In a solid solution of HfO₂ and ZrO₂ in equal amounts, with the metal ions placed at random, a cation has on average as many unlike as like metal neighbours. Suppose instead that the two oxides form sharp, unmixed layers, stacked along an edge of the cubic crystal cell. How thick must the layers be, on average, for the neighbour count to match that of the random alloy?

The answer follows from counting bonds across a boundary, so it depends on the stacking direction: a boundary tilted differently would cut a different set of bonds. In the ideal cubic fluorite structure, each cation has twelve nearest cation neighbours. For stacking along a cube edge, they are spread over its own plane and the two adjacent ones. The drawing shows them around a ringed Hf ion; oxygen is omitted, and $a$ is the edge of the cubic cell.

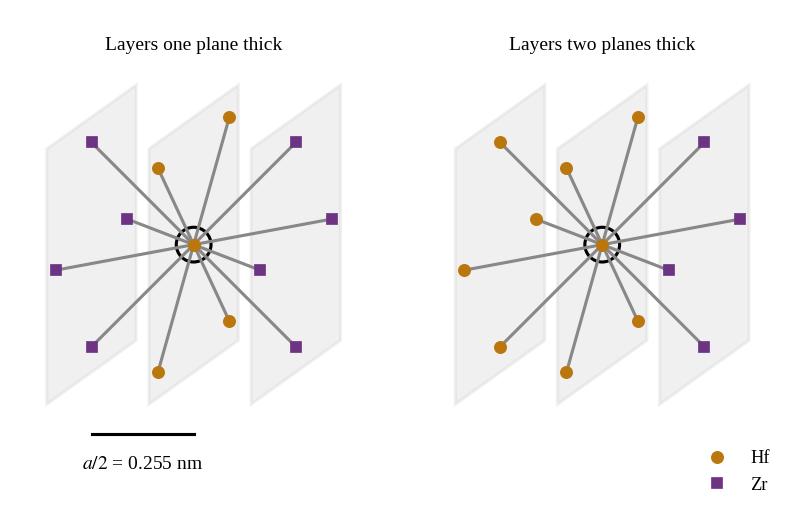

In the right-hand panel, the ringed ion has a boundary on one side only. Count the purple squares joined to it and call the number $q$. In the left-hand panel there is a boundary on both sides, and the count doubles. An ion deep inside a thicker layer would have no unlike neighbours at all.

Now consider a layer $n$ planes thick. Its two faces together contribute $2q$ unlike neighbours, shared among $n$ planes, so the mean number per cation is

$$
\bar z_{\text{unlike}}=\frac{2q}{n}.
$$

If the thickness varies from layer to layer, the same formula holds with $n$ replaced by the mean thickness $\bar n$, because only the number of boundaries per plane matters. The random alloy requires $\bar z_{\text{unlike}}=6$, hence $\bar n=q/3$. Multiply your value by the plane spacing given at the scale bar: the mean layer thickness is about 0.34 nm.

This is not a whole number of planes, so along a cube edge no stack of equally thick layers meets the condition. A stack with thicknesses 1, 1, 2, repeated while Hf and Zr alternate, meets it exactly. Half of its cations then have surroundings like those in the left panel, and half like those in the right, with the elements exchanged for Zr. Every plane is pure, yet the mean number of unlike neighbours is that of a random alloy.

What separates the two structures is the direction of the bonds. Look at the four neighbours that share the middle sheet with the ringed ion: in both panels they are all of its own kind, whereas random mixing would make two of them unlike on average. The layered stack makes up for this with an excess of unlike neighbours between planes. An average over all twelve bonds hides this compensation; separate averages within and between the planes reveal it.